Rounding a logic path to a FinFET library: how the delay bound responds

A path of N logic stages is sized for equal stage effort and then built from cells with 2, 4, 8 or 16 fins. Each library member is twice its predecessor, so the size ratio is r = 2. The question is how the guaranteed limit on the delay increase responds when one condition is changed: the library is thinned, extra members are inserted, the path is lengthened, sizes are rounded upward, or the input gate is rounded as well.

Model and conventions

Gate i has fin number x(i) and input capacitance C(i), for i = 1 to N. The fixed load is C(N+1). For a given gate type, input capacitance and drive current are both proportional to fin number. Gate i drives b(i) identical copies of the next gate or load, so b(i) does not change when sizes are rounded. With logical effort g(i), the stage effort is

f(i) = g(i) b(i) C(i+1)/C(i).

The effort delay of the stage is τ f(i), where τ is the delay unit of the technology. Parasitic delay is not included in the quantity compared here.

The product of all stage efforts is

F = [product of g(i) b(i)] × C(N+1)/C(1),

because the intermediate capacitances cancel. With C(1) and C(N+1) fixed, F is fixed. The inequality between arithmetic and geometric means then gives a least total effort delay of N f τ, with f = F^(1/N), reached when every stage effort equals f. This equal-effort path is the reference.

Rounding multiplies the size of gate i by exp δ(i). Let L = ln r. Three premises define the base case:

1. The input gate keeps its given size and the load is fixed, so δ(1) = δ(N+1) = 0.
2. Every other gate goes to the library member nearest in log size.
3. Every ideal size of gates 2 to N lies within half a log step of some member. For the present library this is the range from 2/√2 to 16√2 fins.

Premises 2 and 3 give |δ(i)| ≤ L/2.

The bound

After rounding, stage i has effort f exp ε(i), with ε(i) = δ(i+1) − δ(i). Two errors of magnitude at most L/2 differ by at most L, so |ε(i)| ≤ L. The sum of the ε(i) telescopes to δ(N+1) − δ(1) = 0.

The exponential function is convex. On the interval from −L to L it therefore lies on or below the chord joining its end points:

exp ε ≤ [(L + ε)/(2L)] exp L + [(L − ε)/(2L)] exp(−L)
      = cosh L + (ε/L) sinh L.

Summing over the stages removes the linear term, because the ε(i) sum to zero. Let D be the total effort delay after rounding, divided by N f τ. Then

1 ≤ D ≤ cosh L = cosh(ln r) = (r + 1/r)/2.

The lower limit follows from the minimum property of the equal-effort path. The upper limit does not contain N. For r = 2 it is 1.250.

Two forms of the excess, E(r) = cosh(ln r) − 1, make predictions quick:

E(r) = (r − 1)²/(2r),
E(r²) = 2[1 + cosh(ln r)] E(r).

The second is the double-argument formula cosh 2L − 1 = 2(cosh L + 1)(cosh L − 1). Since cosh L > 1 for r > 1, squaring the size ratio multiplies the excess by more than four.

Question

Starting from the base case, predict the sign and size of the response to each of these changes, made one at a time:

A. The cells with 4 and 16 fins are removed, leaving 2 and 8.
B. Cells with 3, 6 and 12 fins are added.
C. The number of stages is doubled from 4 to 8.
D. Each ideal size is rounded up to the next member instead of to the nearest one.
E. The input gate of a four-stage path is also rounded to the nearest member, while the load stays fixed.

In changes A to D the input gate keeps its given size. In each case D is measured against the equal-effort path with the same number of stages and the original input capacitance.

Prediction by reasoning

A. The bound rises. The size ratio goes from r to r², so the log errors may be twice as large. The excess grows by the factor 2(1 + cosh L), which is more than four. Premise 3 now requires ideal sizes between 1 and 16 fins.

B. The bound falls. The new library is 2, 3, 4, 6, 8, 12, 16, with neighbour ratios alternating between 3/2 and 4/3. It is not geometric, but the proof needs no more than a common limit on the log errors. For ideal sizes from 2 to 16 fins, the nearest member is at most half the largest log gap away. The bound therefore holds with r replaced by 3/2. In E(r) = (r − 1)²/(2r), the numerator falls to one quarter of its former value and the denominator to three quarters. The excess falls to one third.

C. The bound does not move, since N is absent from it. A longer path can, however, come closer to it. Take N even and let the errors of gates 2 to N alternate between +L/2 and −L/2, starting with +L/2. The first and last stages then have ε = +L/2 and −L/2. The N − 2 stages between them divide equally between −L and +L. For this pattern

D = [2 cosh(L/2) + (N − 2) cosh L]/N
  = cosh L − 2[cosh L − cosh(L/2)]/N.

Doubling N halves the distance to the bound. As N grows without limit, D tends to cosh L. Hence no smaller factor follows for all N from the two properties used in the proof, |δ(i)| ≤ L/2 and fixed ends.

D. The bound again does not move. Upward rounding gives 0 ≤ δ(i) < L for ideal sizes above 1 and up to 16 fins. Any two such errors, including the zeros at the ends, differ by less than L. The sum of the ε(i) is still zero, so the same proof applies.

The response appears when N is held at 2. There is then one rounded gate, with error δ, and D = [exp δ + exp(−δ)]/2 = cosh δ. Nearest rounding limits this to cosh(L/2). Upward rounding limits it to values below cosh L, approached when the ideal size lies just above a member. By the double-argument formula, the limiting excess for two stages grows by more than a factor of four.

E. The bound rises, by an amount inversely proportional to N. Let the given input size also lie within half a log step of some member, so that |δ(1)| ≤ L/2. The ε(i) now sum to −δ(1), which can be as large as L/2. The linear term of the chord survives and gives

D ≤ cosh L − δ(1) sinh L/(N L) ≤ cosh L + sinh L/(2N).

The sign depends on the direction in which the input gate moves. Rounding it down leaves a weaker gate at the start of a path with an unchanged load, which raises F and the bound. Rounding it up lowers F and the bound.

Calculation of the responses

A. With r = 4 the bound is 2.125, compared with 1.250 before. The excess is multiplied by 4.50, in agreement with 2(1 + cosh L).

B. With the largest ratio 3/2 the bound is 1.083. The excess goes from 0.250 to 0.0833, one third of its former value.

C. The bound remains 1.250. The alternating pattern gives D = 1.155 for four stages and D = 1.203 for eight. Its distance from the bound falls from 0.0947 to 0.0473.

D. The bound for all N remains 1.250. For two stages the limit goes from 1.061 with nearest rounding to 1.250 with upward rounding. The excess is multiplied by 4.12.

E. For four stages the bound rises from 1.250 to 1.344. With eight stages it would be 1.297, half the addition. The old bound can indeed be broken. Let the errors of gates 1 to 4 be −L/2, +L/2, −L/2 and +L/2, with zero error at the load. The values of ε are then L, −L, L and −L/2, and D = 1.302. This lies above the old bound and below the new one.

The size ratio r is varied in the plot of the bound with a fixed input gate, the bound for four stages with a rounded input gate, and D for the alternating pattern with four and eight stages. Vertical lines mark the base library and changes A and B, with the largest neighbour ratio used for B. All four curves rise with r; doubling the path length brings the alternating pattern closer to the unchanged bound, whereas rounding the input gate lifts the bound itself.

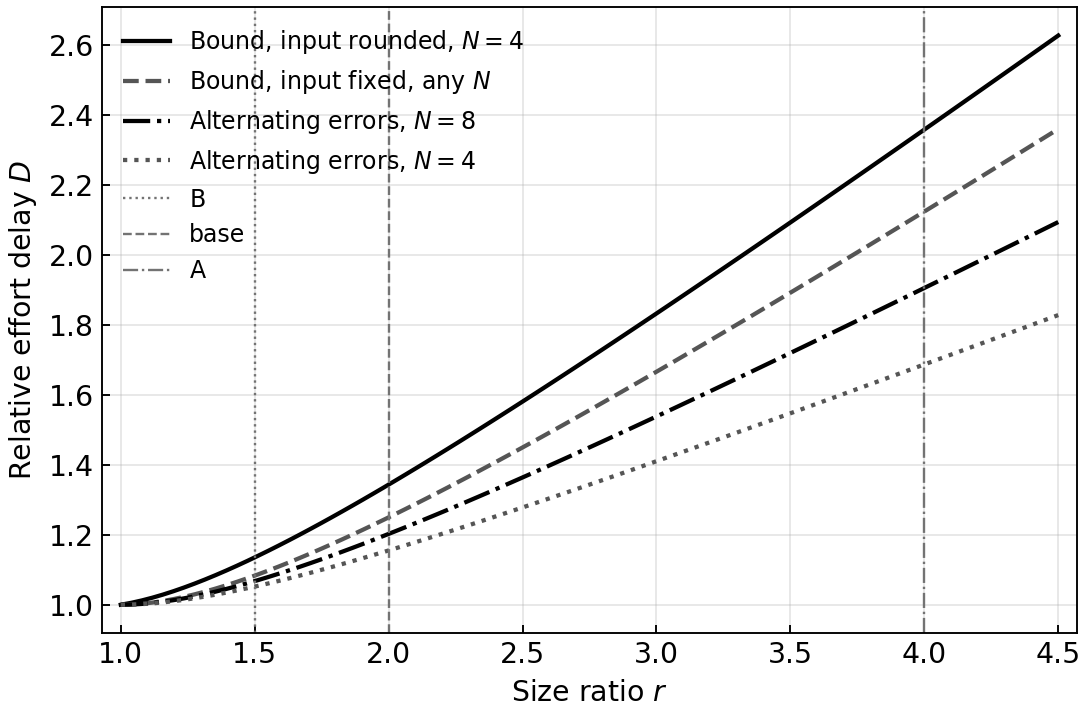

Changes A and B on one path

The bounds limit every path that meets the premises. A single path shows its own response. Consider four inverters in series without branching, so that g(i) = b(i) = 1. The input inverter has 2 fins, and the load equals the input capacitance of an inverter with 21 fins. The ideal stage effort is

f = (21/2)^(1/4) = 1.800.

The ideal fin numbers of gates 2, 3 and 4 are 3.60, 6.48 and 11.7. The reference delay is 4fτ = 7.200 τ.

Nearest rounding in log size compares each ideal size with the geometric mean of its two neighbouring members. In the base library the means are √8, √32 and √128, and the three gates become 4, 8 and 16. In the thinned library the mean of 2 and 8 is 4, and the gates become 2, 8 and 8. In the enlarged library they become 4, 6 and 12. The total effort delay is the sum of the four successive size ratios, including the ratio of the load to the last gate.

Library | Gates 2, 3, 4 | Delay/τ | D | Bound on D
2, 4, 8, 16 | 4, 8, 16 | 7.312 | 1.016 | 1.250
2, 8 | 2, 8, 8 | 8.625 | 1.198 | 2.125
2, 3, 4, 6, 8, 12, 16 | 4, 6, 12 | 7.250 | 1.007 | 1.083

Thinning the library raises the delay of this path, and inserting members lowers it, with the same signs as the changes in the bound. The sizes of the two responses differ from those of the bounds.

Result of the comparison

Under premises 1 to 3, library spacing sets the guaranteed limit through (r + 1/r)/2. Path length and the choice between nearest and upward rounding leave that limit unchanged, although they alter how closely particular paths can approach it. Releasing the input size changes the limit itself, because the logarithmic changes in stage effort no longer sum to zero.